AMPLITUDE-DEPENDENT WAVELENGTH IN A COSH PLANAR CHANNEL

Statement

An ion moves between two parallel atomic planes in the potential energy

U(x) = U₁ cosh(κx), U₁ > 0, κ > 0,

where x is the distance from the mid-plane. Let E be the kinetic energy of its motion along the channel and A > 0 the greatest value of |x| on its path. The path is periodic along the channel, with wavelength

λ(A) = (4/κ) √(2E/U₁) sech(κA/2) K(k), k = tanh(κA/2).

Here K is the complete elliptic integral of the first kind, written as a function of the modulus k:

K(k) = ∫ dφ / √(1 − k² sin²φ), φ from 0 to π/2.

The wavelength decreases strictly as A increases. As A → 0 it tends to

λ₀ = (2π/κ) √(2E/U₁).

Premises and conventions

1. The ion is a Newtonian particle of mass M. The coordinate z runs along the channel, parallel to the planes, and the motion lies in the x–z plane.

2. The force on the ion derives from U(x) alone. There is no energy loss, no scattering by individual atoms or electrons, and no dependence of U on z.

3. The cosh form holds for all |x| ≤ A. It follows, for example, from two exponential walls of strength U_w at x = ±d/2, where d is the plane spacing:

U_w exp[−κ(d/2 − x)] + U_w exp[−κ(d/2 + x)] = 2U_w exp(−κd/2) cosh(κx).

For these walls U₁ = 2U_w exp(−κd/2), and the path must satisfy A < d/2.

4. E denotes the longitudinal kinetic energy, E = Mv²/2 with v = dz/dt > 0. The kinetic energy of the transverse motion is counted separately.

The following abbreviations are used:

S = sinh(κA/2), C = cosh(κA/2), T = tanh(κA/2) = S/C, ℓ = (1/κ) √(2E/U₁).

Proof

Step 1: from time to depth. Since U does not depend on z, the longitudinal force vanishes, so v and E are constant. Newton's equation for the transverse motion is M d²x/dt² = −dU/dx. With dz = v dt and Mv² = 2E it becomes

2E x″ = −U₁κ sinh(κx),

where primes denote derivatives with respect to z. The mass enters through E alone.

Step 2: the conserved transverse energy. Multiplying the equation of Step 1 by x′ gives

d/dz [E x′² + U₁ cosh(κx)] = 0.

At the greatest displacement x = A the slope x′ is zero. Therefore

E x′² = U₁ [cosh(κA) − cosh(κx)].

Step 3: periodicity. Place the origin of z at a point where x = A and x′ = 0. While x > 0, the equation of motion gives x″ < 0. The path thus bends towards the mid-plane with an increasingly negative slope, and it reaches x = 0 at some finite first depth z_q.

The equation of motion keeps its form under x → −x, under z → −z and under shifts of z. Hence −x(2z_q − z) is also a solution. At z = z_q it has the same value, zero, and the same slope as x(z). A solution is fixed by its value and slope at one point, so

x(z) = −x(2z_q − z).

Setting z = 2z_q gives x(2z_q) = −A, with zero slope. The path from there on is the mirror image of the path from z = 0:

x(z + 2z_q) = −x(z), and so x(z + 4z_q) = x(z).

Between z = 0 and z = 2z_q the path descends strictly from A to −A. Between 2z_q and 4z_q it rises strictly back to A. No shorter period is possible, and

λ = 4z_q.

Step 4: the quarter-wave integral. On the first quarter x′ < 0. Step 2 then gives

dz = −√(E/U₁) dx / √[cosh(κA) − cosh(κx)].

The identity cosh u = 1 + 2 sinh²(u/2), applied to both terms, yields

cosh(κA) − cosh(κx) = 2 [S² − sinh²(κx/2)].

Consequently

dz = −√(E/(2U₁)) dx / √[S² − sinh²(κx/2)].

Step 5: removing the singularity at the turning point. Define an angle φ by

sinh(κx/2) = S cos φ.

As x falls from A to 0, φ rises from 0 to π/2. Differentiation gives

(κ/2) cosh(κx/2) dx = −S sin φ dφ.

The square root in Step 4 becomes √(S² − S² cos²φ) = S sin φ. The factor S sin φ cancels, and

dz = (2/κ) √(E/(2U₁)) dφ / cosh(κx/2).

The prefactor equals (1/κ) √(2E/U₁) = ℓ. In the denominator, cosh(κx/2) = √[1 + sinh²(κx/2)] = √(1 + S² cos²φ). Thus

dz = ℓ dφ / √(1 + S² cos²φ).

The right-hand side is finite at φ = 0. The integral over x, taken up to a point just short of A, therefore converges as that point approaches A. Summing four quarters gives

λ = 4ℓ ∫ dφ / √(1 + S² cos²φ), φ from 0 to π/2.

Step 6: the standard elliptic form. Since 1 + S² = C²,

1 + S² cos²φ = C² − S² sin²φ = C² (1 − T² sin²φ).

Taking the constant C outside the integral leaves K with modulus T:

λ = (4ℓ/C) K(T) = (4/κ) √(2E/U₁) sech(κA/2) K(tanh(κA/2)).

This is the stated wavelength.

Step 7: dependence on amplitude. In the integral of Step 5 the integrand decreases strictly as S increases, for every φ with 0 ≤ φ < π/2. Since S increases with A, λ decreases strictly with A.

For small S,

1/√(1 + S² cos²φ) = 1 − (S²/2) cos²φ + O(S⁴).

The integral of cos²φ from 0 to π/2 is π/4, so

λ = 2πℓ [1 − S²/4 + O(S⁴)].

With S² = κ²A²/4 + O(κ⁴A⁴), this becomes

λ = λ₀ [1 − κ²A²/16 + O(κ⁴A⁴)], λ₀ = 2πℓ.

The leading term agrees with the harmonic approximation: the curvature of U at the mid-plane is U₁κ², and 2E x″ = −U₁κ² x has the wavelength 2π√(2E/(U₁κ²)) = λ₀. This completes the proof.

Consequences

Amplitude from entry conditions. Let the ion have position x_i and slope ψ_i just inside the channel entrance. Step 2 gives

cosh(κA) = cosh(κx_i) + Eψ_i²/U₁.

This equation fixes A, and the main result then fixes λ. In particular, the slope on crossing the mid-plane has the magnitude

ψ₀ = S √(2U₁/E).

Energy convention. The full kinetic energy at the mid-plane is

E_m = E + U₁ [cosh(κA) − 1] = E + 2U₁S².

If E_m is specified instead of E, the value E = E_m − 2U₁S² enters the wavelength formula.

Loss of a common phase. Over a depth z, an ion of amplitude A completes z/λ oscillations, while one in the small-amplitude limit completes z/λ₀. The two counts differ by one half at the depth

z_½ = λλ₀ / [2(λ₀ − λ)].

At this depth two ions that started in phase are in opposite phase.

Numerical illustration: boron in a model channel of the Si (110) kind

A boron ion has the longitudinal kinetic energy E = 300 keV. The channel is a model with two exponential walls. Its assumed parameters are the plane spacing d = 0.19 nm, the wall strength U_w = 70 eV and the inverse decay length κ = 20 nm⁻¹. The ion's amplitude is taken as A = 0.06 nm, which is less than d/2. The results below belong to this model.

The potential energy at the mid-plane is

U₁ = 2U_w exp(−κd/2) = 20.9 eV.

The dimensionless amplitude is κA = 1.20. It gives

k = tanh(κA/2) = 0.5370,
sech(κA/2) = 0.8436,
K(k) = 1.707.

The length ℓ = (1/κ)√(2E/U₁) is 8.464 nm. The wavelength follows as

λ = 4ℓ sech(κA/2) K(k) = 48.8 nm.

The small-amplitude wavelength is λ₀ = 2πℓ = 53.2 nm, so λ/λ₀ = 0.917. The expansion of Step 7, cut off after the quadratic term, gives 0.910 for the same ratio.

Step 7 is illustrated by plotting λ/λ₀, which depends on κA alone, together with its quadratic expansion, up to the limit κd/2 = 1.9 set by the walls. The full ratio falls steadily with amplitude; the expansion follows it closely at small κA and drops increasingly below it at larger κA. The vertical line marks the boron ion's κA = 1.20.

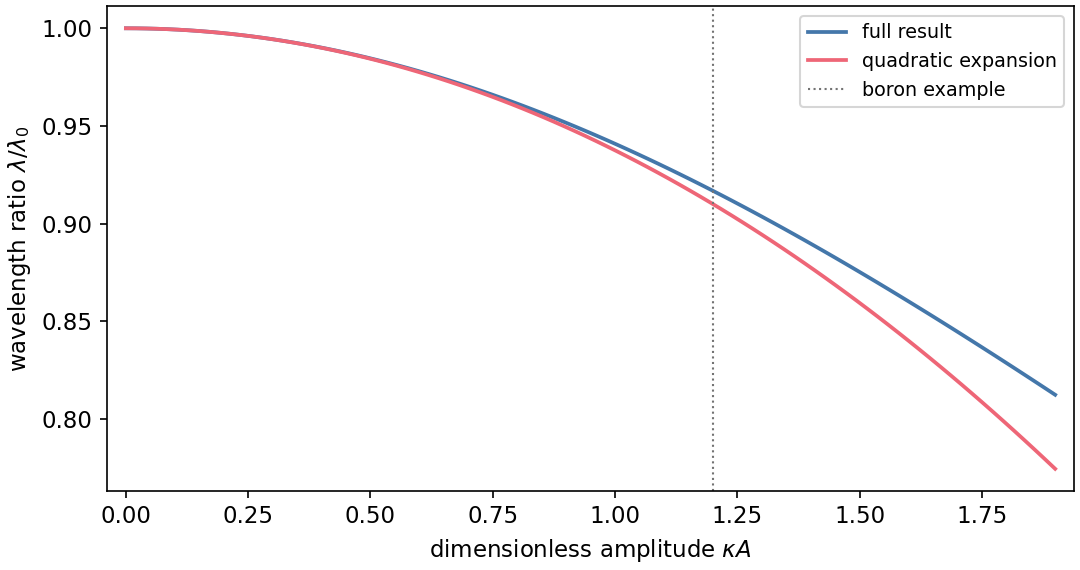

The ion crosses the mid-plane with a slope of magnitude ψ₀ = 0.00752. It comes into opposite phase with a small-amplitude ion at the depth z_½ = 293 nm.

If 300 keV is read as the full kinetic energy E_m at the mid-plane, with A unchanged, the wavelength is multiplied by √(1 − 2U₁S²/E_m). This lowers it by the fraction 2.8 × 10⁻⁵.